The Borghini model of thermal mixing

In thermal mixing, microwaves applied off the centre of a broad electron spin resonance line redistribute the polarisation across that line, and energy-conserving spin flips pass the change on to the nuclei. The steady state is described by one number, the inverse spin temperature β = 1/(k_B T_s). The derivation has two parts: the fast spin processes fix the form of every polarisation in terms of β, and the slow exchange of energy with the lattice fixes the value of β.

1. System and conventions

A solid at lattice temperature T_L, with β_L = 1/(k_B T_L), lies in a static magnetic field B along z. Every ω is an angular frequency, and spins are measured in units of ħ.

The solid holds N_e paramagnetic centres, each with an electron spin 1/2. A centre of resonance frequency ω has the energy ħωS_z, so spin down is its lower level. The centres of one frequency form a spin packet, with populations p↑ and p↓ that add to 1 and with the polarisation

P_e(ω) = p↓ − p↑ = −2⟨S_z⟩.

The fraction of centres in the interval dω is g(ω)dω. With integrals taken over the whole line, its centre ω₀ and its second central moment D² are defined by

∫ g dω = 1,   ∫ ω g dω = ω₀,   ∫ (ω − ω₀)² g dω = D².   (1)

The microwaves have the frequency ω_m. The detuning Δ = ω₀ − ω_m is positive for irradiation below the line centre. Writing ω − ω_m = (ω − ω₀) + Δ and using (1) gives

∫ (ω − ω_m) g dω = Δ,   ∫ (ω − ω_m)² g dω = Δ² + D².   (2)

Nuclear species are labelled by n. Species n has N_n nuclei of spin I_n, with a positive gyromagnetic ratio γ_n and the Larmor frequency ω_n = γ_n B. Its levels have the energies −ħω_n q and the populations p_q, where q runs from −I_n to I_n in unit steps. Its polarisation is P_n = ⟨q⟩/I_n. With these signs, electron and nuclear polarisations are both positive in thermal equilibrium.

2. Premises

Premise 1, independent spins. The spins are statistically independent, and the energy is the sum of the level energies above. Couplings between spins cause transitions but contribute no energy to the balance.

Premise 2, spectral diffusion. Polarisation moves across the line by flips in which two electrons at ω₁ and ω₂ go up while two at ω₃ and ω₄ go down, with ω₁ + ω₂ = ω₃ + ω₄. The line occupies one connected interval, on which P_e is a smooth function.

Premise 3, triple flips. An electron at ω + ω_n goes down, an electron at ω goes up, and a nucleus absorbs the difference ħω_n by going from q to q − 1. The line is wide enough to contain such pairs of packets for every species.

Premise 4, saturation. The microwaves flip the electrons of the packet at ω_m, which lies within the line.

Premise 5, fast limit. Each process in Premises 2 to 4 has the same rate constant as its reverse. These rate constants are taken to infinity at fixed lattice relaxation times, which is the meaning of fast spectral diffusion, fast mixing and full saturation.

Premise 6, lattice relaxation. The lattice contributes the rates

dP_e/dt = −(P_e − P₀)/T_1e,   dP_n/dt = −(P_n − P_nL)/T_1n.   (3)

Here P_nL is the nuclear polarisation in equilibrium at T_L, and T_1n describes nuclear relaxation by paths other than the triple flips. The line is narrow, D ≪ ω₀, and all packets are assigned the same time T_1e and the same equilibrium polarisation

P₀ = tanh(ħβ_L ω₀/2).

3. The fast processes fix the form of the polarisations

Consider one fast process with rate constant w. By Premise 1 its forward rate is wa and its backward rate is wa′, where a and a′ are the products of the populations of its initial and final spin states. The entropy is −k_B Σ p ln p, summed over all spins and levels, so each net forward event changes it by k_B ln(a/a′). The process therefore produces entropy at the rate

k_B w (a − a′) ln(a/a′),

which is positive unless a = a′. In the steady state the sum of these rates equals the rate at which the lattice removes entropy, and that rate stays finite as w grows. The limit in Premise 5 thus requires a = a′ for each fast process separately.

To apply this condition to the electrons, define x(ω) = ln(p↓/p↑). Since the two populations add to 1,

P_e = (eˣ − 1)/(eˣ + 1) = tanh(x/2).

For spectral diffusion the condition a = a′ reads

p↓(ω₁) p↓(ω₂) p↑(ω₃) p↑(ω₄) = p↑(ω₁) p↑(ω₂) p↓(ω₃) p↓(ω₄).

Its logarithm is x(ω₁) + x(ω₂) = x(ω₃) + x(ω₄). Choose ω₁ = ω + δ, ω₂ = ω − δ and ω₃ = ω₄ = ω. Then

x(ω + δ) − 2x(ω) + x(ω − δ) = 0.

Dividing by δ² and letting δ go to zero shows that the second derivative of x vanishes. Hence x is a straight line in ω, and we define β by calling its slope ħβ.

For the microwave flips, a = a′ means p↓ = p↑ at ω_m, so the straight line passes through zero there. This gives x = ħβ(ω − ω_m) and

P_e(ω) = tanh[ħβ(ω − ω_m)/2].   (4)

For the triple flips the condition is

p↑(ω + ω_n) p↓(ω) p_q = p↓(ω + ω_n) p↑(ω) p_(q−1).

Solving for the ratio of the nuclear populations gives

p_q/p_(q−1) = exp[x(ω + ω_n) − x(ω)] = exp(ħβω_n).   (5)

The frequency ω has dropped out, so every pair of packets imposes the same ratio. Equation (5) is a Boltzmann distribution at the inverse temperature β. All nuclear species therefore share one spin temperature, which is set by the slope of x across the electron line.

Put y = ħβω_n, so that p_q is proportional to exp(qy). The normalising sum is geometric:

Z = Σ exp(qy) = sinh[(I_n + 1/2)y]/sinh(y/2).

The mean projection is ⟨q⟩ = d(ln Z)/dy, which gives the Brillouin function

P_n = [(I_n + 1/2) coth((I_n + 1/2)y) − (1/2) coth(y/2)]/I_n.   (6)

The equilibrium value P_nL is (6) with β_L in place of β. For spin 1/2 the identity 2 coth y − coth(y/2) = tanh(y/2) reduces (6) to

P_n = tanh(ħβω_n/2).   (7)

4. The lattice fixes the spin temperature

The net rates w(a − a′) of the fast processes are still unknown, because each is a large factor times a small one. We eliminate them by finding a quantity that none of these processes changes.

Let E be the total spin energy and M the sum of S_z over all electrons. Spectral diffusion and triple flips conserve E. They also conserve M, because each turns as many electrons up as down. Absorption of a microwave photon raises E by ħω_m and M by 1, and emission does the reverse. All the fast processes therefore conserve

E′ = E − ħω_m M.

An electron contributes ħ(ω − ω_m)⟨S_z⟩ to E′, and a nucleus contributes −ħω_n⟨q⟩. In terms of the polarisations,

E′ = −(N_e ħ/2) ∫ g (ω − ω_m) P_e dω − Σ N_n ħω_n I_n P_n,

where the sum now runs over the species. The time derivative of E′ comes from the lattice terms (3), and it vanishes in the steady state:

0 = [N_e ħ/(2T_1e)] ∫ g (ω − ω_m)(P_e − P₀) dω + Σ N_n ħω_n I_n (P_n − P_nL)/T_1n.

Multiply by 2T_1e/(N_e ħ). By (2), the term containing P₀ becomes −ΔP₀, the product of the detuning and −P₀. Moving it to the other side and inserting (4) gives the Borghini equation

(ω₀ − ω_m) P₀ = F(β) + L(β),   (8)

with the electron term

F(β) = ∫ g(ω) (ω − ω_m) tanh[ħβ(ω − ω_m)/2] dω

and the leakage term

L(β) = Σ 2 f_n I_n ω_n (P_n − P_nL),   f_n = N_n T_1e/(N_e T_1n).

The leakage factor f_n compares the relaxation rate of all nuclei of species n with that of all electrons. Under Premises 1 to 6, equation (8) determines β, and (4) and (6) then give every polarisation.

5. The solution is unique

The derivative of the electron term is

dF/dβ = (ħ/2) ∫ g (ω − ω_m)² sech²[ħβ(ω − ω_m)/2] dω,

which is positive. Each P_n also rises with β, because dP_n/dy = (⟨q²⟩ − ⟨q⟩²)/I_n is a variance divided by a positive number. The right side of (8) is thus strictly increasing.

As β goes to ±∞, F tends to ±∫ g |ω − ω_m| dω. This integral is at least |Δ|, so it exceeds |Δ|P₀. In the same limits P_n tends to ±1, so L has the sign of F or is zero. The right side of (8) therefore crosses the value ΔP₀ once.

Call the root without leakage β*. Since F(0) = 0, β* has the sign of Δ. Irradiation below the line centre then gives a positive spin temperature. Irradiation above it gives a negative one, meaning that the upper nuclear levels are the more populated.

With leakage, the right side of (8) minus the left side equals L(β*) at β = β*, and it equals F(β_L) − F(β*) at β = β_L. The first has the sign of β* − β_L and the second has the opposite sign. The root consequently lies between β_L and β*: leakage pulls the inverse spin temperature towards that of the lattice.

6. High-temperature limit

Now suppose that ħβ_L ω₀, ħβ_L ω_n and ħ|β|ω_n are small compared with 1, and that ħ|β(ω − ω_m)| is small across the line. To first order, P₀ = ħβ_L ω₀/2, and the second integral in (2) gives

F = (ħβ/2)(Δ² + D²).

Inserting coth z ≈ 1/z + z/3 in (6) cancels the terms in 1/y and leaves P_n = (I_n + 1)y/3. The nuclear enhancement P_n/P_nL is then β/β_L for every species, and the leakage becomes

L = (ħ/2)(β − β_L)Λ²,   Λ² = (4/3) Σ f_n I_n(I_n + 1) ω_n².

After cancelling ħ/2, equation (8) reads β_L ω₀Δ = β(Δ² + D²) + (β − β_L)Λ². Its solution is

β/β_L = (ω₀Δ + Λ²)/(Δ² + D² + Λ²).   (9)

Without leakage this is

β/β_L = ω₀Δ/(Δ² + D²).   (10)

The maximum of (10) follows from the identity

ω₀/(2D) − ω₀Δ/(Δ² + D²) = ω₀(Δ − D)²/[2D(Δ² + D²)].

The right side is non-negative and vanishes at Δ = D, so

(β/β_L)_max = ω₀/(2D) at Δ = D.   (11)

Because (10) is odd in Δ, its minimum is −ω₀/(2D), at Δ = −D. In this limit the line shape enters through ω₀ and D alone.

7. Cold limit for a Gaussian line

Take g proportional to exp[−(ω − ω₀)²/(2D²)], with no leakage. Write v = ω − ω_m and g± = g(ω_m ± v). Then g₊/g₋ = exp(2vΔ/D²), and so

(g₊ − g₋)/(g₊ + g₋) = tanh(vΔ/D²).

Try the value ħβ/2 = Δ/D². Folding the integral for F onto positive v gives

F = ∫₀^∞ v (g₊ + g₋) tanh(vΔ/D²) dv = ∫₀^∞ v (g₊ − g₋) dv = Δ,

where the last step is the first integral in (2). This value of β therefore solves (8) for P₀ = 1. At any finite lattice temperature P₀ is below 1, and F is increasing, so for positive Δ the spin temperature without leakage obeys

T_s > ħD²/(2k_B Δ).   (12)

8. Numerical illustration: a model of LiH with F centres

An F centre is an electron trapped at an anion vacancy. Consider a model crystal of LiH in which such centres form the electron line and three nuclear species stand for ¹H, ⁷Li and ⁶Li. All of the following parameters are assumed, so the results belong to the model and are not measured properties of LiH.

The centres have an assumed g-factor of 2 and a Gaussian line with D/2π = 50 MHz. In the order ¹H, ⁷Li, ⁶Li, the assumed spins are 0.5, 1.5 and 1, and the assumed values of γ_n/2π are 43, 17 and 6.3 MHz/T. The assumed numbers of nuclei per centre are 5000, 4500 and 500. The assumed relaxation times are T_1e = 0.1 s and, for each species, T_1n = 10000 s.

Set B = 2.5 T, T_L = 0.5 K and Δ = D. The line centre is then at ω₀/2π = 70.0 GHz, and P₀ = 0.9976. Since ħβ_L ω₀ = 6.72 exceeds 1, the premise of Section 6 is not met and we solve (8) itself.

With u = (ω − ω₀)/D and b = ħβD/2, dividing (8) by D gives

P₀ = (2π)^(−1/2) ∫ exp(−u²/2) (u + 1) tanh[b(u + 1)] du + Σ 2 f_n I_n (ω_n/D)(P_n − P_nL).

The integral runs over all real u, and P_n is (6) evaluated at y = 2bω_n/D.

Without leakage the root is b = 0.991. It corresponds to T_s = 1.211 mK, just above the bound of 1.200 mK from (12). The ratio β/β_L is 413, smaller than the high-temperature value ω₀/(2D) = 699.8 from (11). Solving the same equation without leakage at T_L = 40 K gives β/β_L = 699.9, in agreement with (11).

With leakage, at T_L = 0.5 K, the root is b = 0.603. This gives T_s = 1.99 mK and β/β_L = 251, with the leakage term supplying 17.0 % of the right side of (8). Equation (6) yields the following polarisations.

Species | ω_n/2π (MHz) | f_n | P_nL (%) | P_n without leakage (%) | P_n with leakage (%)
¹H | 107.5 | 0.050 | 0.516 | 97.2 | 86.1
⁷Li | 42.50 | 0.045 | 0.340 | 85.1 | 67.2
⁶Li | 15.75 | 0.0050 | 0.101 | 39.1 | 24.7

The three species share one spin temperature, and their polarisations differ through ω_n and I_n in (6). The ⁶Li nuclei of the model carry 0.458 % of the leakage term, yet their polarisation falls from 39.1 % to 24.7 % when leakage is included, because the leakage of every species acts on the common β.

Why does a modest leakage term shift the common β so far? The figure shows F/D, L/D and their sum against b at B = 2.5 T, T_L = 0.5 K and Δ = D, where the left side of (8) divided by D is the horizontal line at P₀. The electron term flattens as it approaches this line, so adding the much smaller leakage term moves the crossing from b = 0.991 down to b = 0.603.

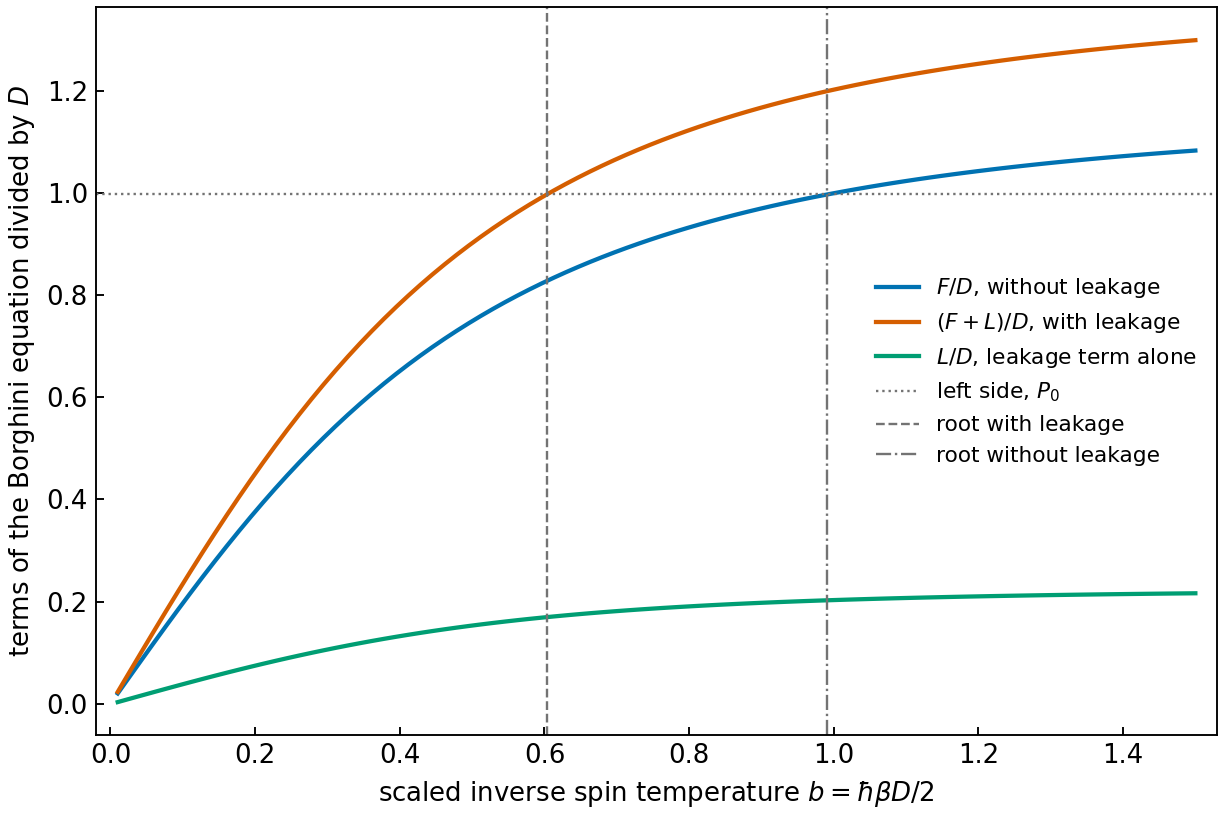

